LATERAL CURRENT SPREADING BESIDE A STRIPE CONTACT

Result

A stripe contact of width w and length L feeds a conducting layer of sheet resistance R_sh. Below the layer lies a junction whose current density rises exponentially with voltage, with ideality factor m. If J₀ is the junction current density under the stripe, then at distance y outside either edge

J(y) = J₀ / (1 + y/l₀)²,  l₀ = √[2mkT / (q R_sh J₀)].

The total current is

I = J₀ L (w + 2l₀).

The part that crosses the junction outside the stripe is

I_out = 2J₀Ll₀ = L √[8mkTJ₀ / (q R_sh)],

which grows as the square root of J₀ at fixed temperature, ideality factor and sheet resistance.

Symbols and premises

Here k is the Boltzmann constant, T the absolute temperature and q the elementary charge, taken positive. The abbreviation V_T = m k T/q includes the ideality factor. The layer is p-type and lies on top of the junction, so that forward current flows outwards from the stripe and then down.

1. The state is steady, and nothing varies along the length L. The layer extends without limit on both sides of the stripe, and the two sides are alike.

2. The layer has thickness t and uniform conductivity σ, so R_sh = 1/(σt). Its potential V(y) is taken as uniform over the thickness. Beside the stripe its upper surface passes no current.

3. The n-side of the junction is an equipotential at zero, so V(y) is also the local junction voltage. The local current density is J = J_s exp(V/V_T), with constant J_s. Carriers do not move sideways below the layer.

4. Under the stripe the layer is held at one potential V₀. There the current density is J₀ = J_s exp(V₀/V_T). The potential is continuous at the stripe edge.

5. Far from the stripe both the junction current density and the lateral current in the layer tend to zero.

6. The diode is below its lasing threshold, and the same exponential law holds under the stripe and beside it.

Proof

Step 1: the two balance equations. Let K(y) be the lateral current in the layer per unit length of stripe, positive outwards. Between y and y + dy the layer loses the current J dy per unit length to the junction. In steady state no charge accumulates, hence

dK/dy = −J.  (1)

The outward electric field is −dV/dy. Ohm's law gives the lateral current density −σ dV/dy, and multiplication by t gives

K = −(1/R_sh) dV/dy.  (2)

Step 2: a relation between K and J. Differentiating the junction law gives

dJ/dy = (J/V_T) dV/dy = −(R_sh/V_T) J K,  (3)

where the last form uses (2). From (1),

d(K²)/dy = 2(dK/dy)K = −2JK.

Equation (3) says that JK = −(V_T/R_sh) dJ/dy. Therefore

d(K²)/dy = (2V_T/R_sh) dJ/dy,

and the quantity K² − (2V_T/R_sh) J does not depend on y. By premise 5 it tends to zero far from the stripe, so it is zero at every y:

K² = 2V_T J/R_sh.  (4)

The sign of K follows from (1). Since J is positive, K decreases strictly with y. A strictly decreasing function that tends to zero is positive at every finite y, so the positive root applies:

K = √(2V_T J/R_sh).  (5)

Step 3: the profile. Inserting (5) in (3) gives an equation for J alone:

dJ/dy = −√(2R_sh/V_T) J^(3/2).

The power 3/2 suggests the variable J^(−1/2), for which

d(J^(−1/2))/dy = −½ J^(−3/2) dJ/dy = ½ √(2R_sh/V_T) = √[R_sh/(2V_T)].

The right side is constant. Integration from the edge, where J = J₀ by continuity of V, gives

J^(−1/2) = J₀^(−1/2) + y √[R_sh/(2V_T)].

Multiplication by √J₀ turns this into

√(J₀/J) = 1 + y √[R_sh J₀/(2V_T)] = 1 + y/l₀,

with l₀ = √[2V_T/(R_sh J₀)]. Squaring and inverting yields the stated profile. The junction law then gives the potential:

V(y) = V₀ − 2V_T ln(1 + y/l₀).

Step 4: the total current. The current that leaves one edge sideways, per unit length, is K(0). Equation (5) at J = J₀ gives

K(0) = √(2V_T J₀/R_sh) = J₀ l₀.

Direct integration of the profile gives the same amount:

∫₀^∞ J₀ (1 + y/l₀)⁻² dy = J₀ l₀.

Each side thus carries as much current as a strip of width l₀ at the full density J₀. The area under the stripe carries J₀ w L, and the two sides together carry 2J₀ l₀ L. Their sum is I = J₀ L (w + 2l₀). Since l₀ is proportional to J₀^(−1/2), the product J₀ l₀ is proportional to J₀^(1/2). This completes the proof.

Consequences

How far the current reaches. The current collected on one side between the edge and a distance d is, per unit length,

∫₀^d J dy = J₀ l₀ d/(d + l₀).

Half of the current on each side therefore crosses the junction within the distance l₀ of the edge. At that distance the current density has fallen to J₀/4.

Prescribed total current. When I is given instead of J₀, define A = 2V_T/R_sh, which has the dimension of a current. Then l₀ = √(A/J₀), and the total current equation becomes

w J₀ + 2√A √J₀ = I/L.

This is a quadratic equation in √J₀. The product of its roots is −I/(Lw), which is negative, so exactly one root is positive:

√J₀ = [√(A + wI/L) − √A]/w.  (6)

The left side of the quadratic equation rises with J₀, so a larger I gives a larger J₀ and a smaller l₀. The spread current I_out then rises, while its share of the total,

I_out/I = 2l₀/(w + 2l₀),

falls.

Effect of the reverse term. Replace the junction law by J = J_s [exp(V/V_T) − 1], and let V and K tend to zero far from the stripe. Equations (1) and (2) still hold and give

d(K²)/dy = −2JK = (2/R_sh) J dV/dy.

Integration from far away up to the edge, with u₀ = V₀/V_T, gives

K(0)² = (2V_T J_s/R_sh) [exp(u₀) − 1 − u₀].

The pure exponential law gives exp(u₀) in place of the bracket. At the same V₀, the spread current is thus multiplied by

√[1 − (1 + u₀) exp(−u₀)].

The derivative of (1 + u₀) exp(−u₀) is −u₀ exp(−u₀), which is negative for u₀ > 0, so this factor moves closer to 1 as u₀ grows. At u₀ = 10 it lies below 1 by 0.025 percent, and by less at every larger u₀.

Condition on the layer thickness. Premise 2 can be checked with the solution itself. A potential that is uniform over the thickness gives the lateral current density K/t at every depth. By (1), this density loses J/t per unit distance, and current conservation passes the loss to the vertical flow. Let z be the depth below the upper surface. The vertical current density is zero at z = 0 and equals Jz/t at depth z. The resulting voltage drop from top to bottom is

∫₀^t Jz/(σt) dz = Jt/(2σ) = J R_sh t²/2.

Divided by V_T, this drop is (t/l₀)² J/J₀. Its largest value beside the stripe occurs at the edge and equals (t/l₀)². The premise is therefore consistent with the solution when (t/l₀)² is small compared with 1.

Illustration: an AlGaInP ridge diode

Consider a model AlGaInP ridge diode at T = 300 K. Etching has left 0.3 µm of p-type cladding beside the ridge, and this residual layer is the spreading layer. The ridge is w = 5 µm wide and L = 1 mm long, and it holds the residual layer beneath it at one potential. The total current is I = 15 mA, and the model diode is taken to be below threshold at this current. The assumed parameters of the layer are a hole density p = 10¹⁸ cm⁻³ and a hole mobility µ = 10 cm²/(V s). The assumed ideality factor is m = 2.

The conductivity is σ = qpµ = 1.60 Ω⁻¹ cm⁻¹, so the sheet resistance is

R_sh = 1/(σt) = 2.08 × 10⁴ Ω per square.

The voltage scale is V_T = 51.7 mV, which gives

A = 2V_T/R_sh = 4.97 µA.

Equation (6) then yields the current density under the ridge,

J₀ = 180 A/cm²,

and the spreading length follows as

l₀ = √(A/J₀) = 1.66 µm.

The junction area under the ridge carries J₀wL = 9.01 mA. The two sides together carry I_out = 2J₀Ll₀ = 5.99 mA, which is 39.9 percent of the total.

How does the division of the current between the ridge area and its two sides change with the total current? The two parts are plotted against I for the model diode, with w = 5 µm, L = 1 mm, R_sh = 2.08 × 10⁴ Ω per square and V_T = 51.7 mV held fixed. Most of the current crosses the junction outside the ridge when I is small and under the ridge when I is large, and the two parts are equal at I = 7.95 mA, where 2l₀ = w.

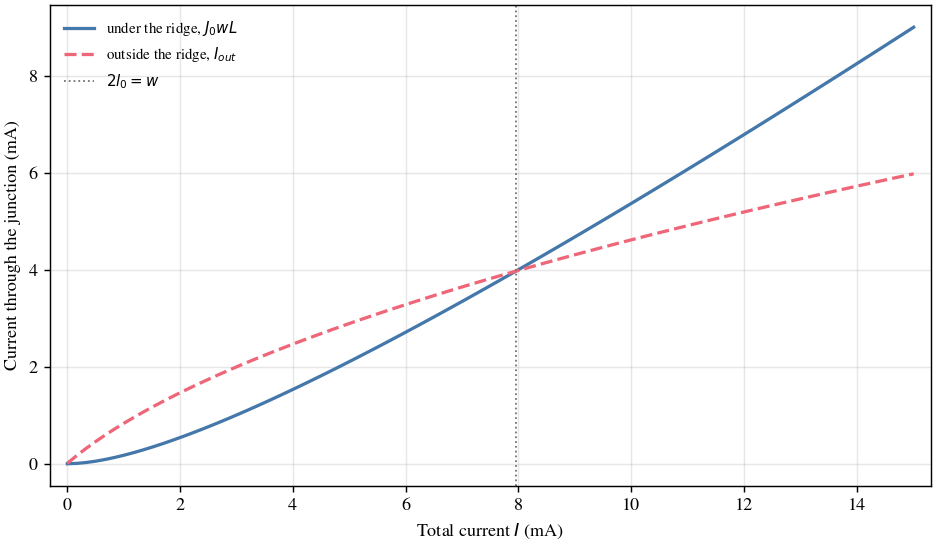

Dividing the total current by the ridge area would give 300 A/cm². This exceeds J₀ by the factor 1 + 2l₀/w = 1.66.

The thickness condition gives (t/l₀)² = 0.033, which is less than one twentieth. The voltage drop across the residual layer beside the ridge, as estimated above, is thus less than one twentieth of V_T.